Minimum cable length for discharge-triggered latch-up: does a short cable stay safe?

A charged display cable, open at its far end, touches a pin of a chip at time t = 0. The current it drives into the pin can trigger latch-up. The task is to find the cable length below which no trigger occurs, and to judge a cable of length ℓ = 0.5 m.

The model and its conventions

The cable is a lossless line with wave impedance Z₀ and wave speed v, charged uniformly to V₀. Current into the pin counts as positive. Until latch-up triggers, the pin holds the voltage V_c + R I while it carries a current I > 0. The resistance R includes a series resistor and is larger than Z₀. The contact stays closed.

The trigger has a state y, measured in amperes, which starts at zero and follows the current:

τ dy/dt = I − y.

Latch-up triggers when y exceeds I₀. For a constant current I, the solution is y = I [1 − exp(−t/τ)]. A rectangular pulse of duration t therefore triggers if its current exceeds I₀/[1 − exp(−t/τ)].

The time constant is τ = 5 ns and the cable is charged to V₀ = 100 V. The other parameters are assumed: v = 0.2 m/ns, Z₀ = 50 Ω, R = 450 Ω, V_c = 1 V and I₀ = 0.14 A. The numerical results belong to this model system.

WRONG ATTEMPT: its conclusion is false

Read the five lines and look for the one that does not follow.

Line 1. At contact the cable drives the current I₁ = (V₀ − V_c)/(Z₀ + R) = 0.198 A.

Line 2. This plateau lasts until the wave launched at the pin has travelled to the open end and back, so its duration is T = 2ℓ/v.

Line 3. With I₁ > I₀, a trigger within the plateau requires I₁ [1 − exp(−T/τ)] > I₀. Solved for the length, this reads

ℓ > ℓ₁ = (vτ/2) ln[I₁/(I₁ − I₀)] = 0.614 m.

Line 4. If the first plateau does not trigger latch-up, nothing later does.

Line 5. Every cable shorter than ℓ₁ is therefore safe, and so is the cable of 0.5 m. (Wrong answer.)

The symptom: most of the charge is missing

Stop and predict: what fraction of the charge that the cable can deliver has entered the pin when the first plateau ends?

Write U = V₀ − V_c. The cable has the capacitance ℓ/(vZ₀), so in falling from V₀ to V_c it delivers the charge Uℓ/(vZ₀). The first plateau delivers I₁T = 2Uℓ/[v(Z₀ + R)]. The ratio of the two is

2Z₀/(Z₀ + R) = 0.200.

The attempt has accounted for 20 percent of the charge. The other 80 percent is still on the cable, at a voltage above V_c, and the contact is still closed. More current must flow.

The faulty line

Line 4 is the fault. Lines 1 to 3 are correct, and ℓ₁ is the length that a cable must exceed to trigger latch-up within the first plateau. Line 4 turns this into a statement about all times without examining the later current. Line 5 inherits the error.

Mended derivation

Step 1. Find the later plateaus.

Predict: when the first reflection returns to the pin, does the current stop, reverse or continue at a lower value?

At contact, the pin draws I₁ and launches a voltage change −Z₀I₁ into the cable. The open end reflects this change with the same sign, and the reflected wave cancels the current behind it. When it reaches the pin, the whole cable is free of current and has the voltage

V_c + U − 2Z₀I₁ = V_c + ΓU, with Γ = (R − Z₀)/(R + Z₀).

This is the starting situation again, with U replaced by ΓU. Since R > Z₀, Γ lies between 0 and 1. The current continues in the same direction at a lower value, and the nth plateau carries

Iₙ = Γⁿ⁻¹ I₁.

Each plateau lasts for T. As a check, the sum of all plateau charges is I₁T/(1 − Γ) = Uℓ/(vZ₀), which is the full deliverable charge.

Here Γ = 0.800, so the second plateau carries I₂ = 0.158 A. This is more than I₀.

Step 2. Carry the trigger state across the step.

Predict: does y start again from zero when the second plateau begins?

It does not. The equation for y makes y continuous when I jumps. With a = exp(−T/τ), the values at the ends of the first two plateaus are

y₁ = (1 − a) I₁,
y₂ = a y₁ + (1 − a) Γ I₁ = (1 − a)(Γ + a) I₁.

The first term of y₂ is what remains of the first plateau, and the second term is the contribution of the second plateau.

Step 3. Find where y peaks.

Within plateau n, y moves towards Iₙ without crossing it. It rises if it starts below Iₙ and falls if it starts above. Once y is at or above the current of a plateau, it is above the current of every later one, because the currents decrease. From then on it cannot rise.

For the cable of 0.5 m, the sequence is:

End of plateau 1: y₁ = 0.125 A, below I₂ = 0.158 A, so y goes on rising.
End of plateau 2: y₂ = 0.146 A, above I₃ = 0.127 A, so y would fall from here if no trigger had occurred.

The threshold is 0.14 A. The first plateau stays below it, but y₂ is above it. The cable triggers latch-up during the second plateau.

Step 4. Find the moment of the trigger.

In the second plateau, y = I₂ − (I₂ − y₁) exp[−(t − T)/τ]. Setting y = I₀ gives

t = T + τ ln[(I₂ − y₁)/(I₂ − I₀)] = 7.96 ns.

The first plateau ends at 5 ns and the second at 10 ns, so the threshold is crossed between these times.

Step 5. Find the true minimum length.

Let r = I₀/I₁ = 0.707. In this system Γ² = 0.640 and Γ = 0.800, so Γ² < r < Γ.

Predict: which plateau decides the minimum length when r lies in this range?

Try the second. The condition y₂ > I₀ reads (1 − a)(Γ + a) > r, or

a² − (1 − Γ)a − (Γ − r) < 0.

Because r < Γ, the product of the two roots is negative, so one root is positive and the other negative. As a is positive, the condition holds for a < a₂, where a₂ is the positive root:

a₂ = ½ {1 − Γ + √[(1 + Γ)² − 4r]}.

Since a = exp[−2ℓ/(vτ)], this means

ℓ > ℓ₂ = (vτ/2) ln(1/a₂) = 0.433 m.

Every cable longer than ℓ₂ therefore triggers latch-up by the end of its second plateau at the latest.

The curve of y₂ crosses the threshold at ℓ₂ = 0.433 m, before the curve of y₁ does so at ℓ₁ = 0.614 m. Both show the trigger state at the end of a plateau against the cable length, calculated as if no trigger interrupted the current, with V₀ = 100 V, τ = 5 ns, I₀ = 0.14 A and the other parameters held fixed. Between the two crossings lie the cables that pass the first plateau without a trigger and latch up during the second.

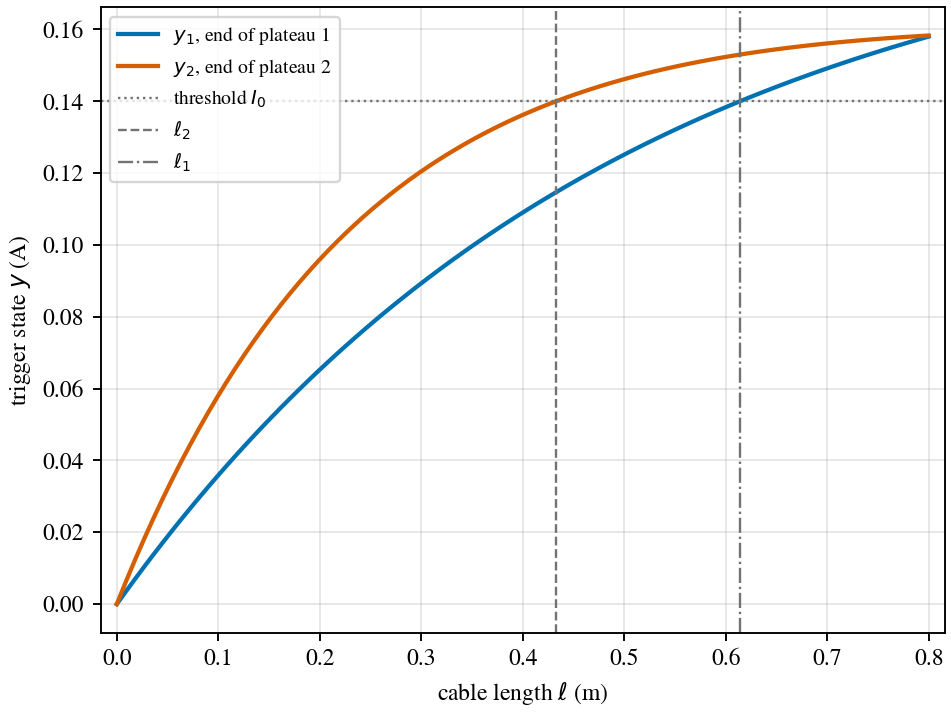

Step 6. Prove that shorter cables are safe.

This is the step that the wrong attempt skipped. Before reading on, predict what has to be shown: that the second plateau fails to trigger, or that all plateaus fail?

All of them must fail. Take first a cable of length exactly ℓ₂. Its second plateau ends with y₂ = I₀. Since r > Γ², this value is above I₃ = Γ²I₁, so y falls from then on. During the second plateau y lies between y₁ and I₂, and it moves towards I₂. Its end value I₀ is below I₂ because r < Γ, so y was rising throughout that plateau. The peak of y is therefore I₀, and the threshold is reached but not exceeded.

Now shorten the cable. I₁ and Γ do not depend on length, but every plateau ends sooner. At any time t, the shorter cable has completed at least as many plateaus, so its current is no larger than that of the cable of length ℓ₂. The trigger state is a weighted sum of past currents with positive weights,

y(t) = (1/τ) ∫₀ᵗ I(s) exp[−(t − s)/τ] ds,

so it is no larger either. It never exceeds I₀, and the shorter cable is safe at all times.

The mended result

For R > Z₀ and Γ²I₁ < I₀ < ΓI₁, latch-up triggers if and only if

ℓ > (vτ/2) ln(1/a₂), with a₂ = ½ {1 − Γ + √[(1 + Γ)² − 4I₀/I₁]}.

The length ℓ₁ keeps its narrower meaning: a cable must exceed it to trigger latch-up within the first plateau.

Size of the error for the 0.5 m cable

Claimed safe length: 0.614 m.
True safe length: 0.433 m.
Overestimate: 0.181 m, or 41.9 percent of the true value.

Trigger state at the end of the first plateau: 0.125 A, below the threshold.
Peak with no trigger to interrupt it: 0.146 A, above the threshold.
Difference: 0.0210 A, or 14.4 percent of the peak.

The cable of 0.5 m lies between the two lengths, so the verdict itself is reversed: the attempt calls it safe, and it triggers latch-up.

Test yourself

Raise the threshold to I₀ = 0.17 A and leave everything else unchanged. Predict first: does the second plateau still matter? Then find the minimum length.

Answer. The second plateau carries 0.158 A, which is now below the threshold, and all later plateaus carry less. A state that enters the second plateau at or below I₀ moves towards currents below I₀ and cannot exceed it. The first plateau decides, and the minimum length is

(vτ/2) ln[I₁/(I₁ − I₀)] = 0.978 m.

With this threshold the cable of 0.5 m is safe. Its length is below 0.978 m, which rules out a trigger in the first plateau, and the comparison I₀ ≥ ΓI₁ rules out a first trigger in any later one.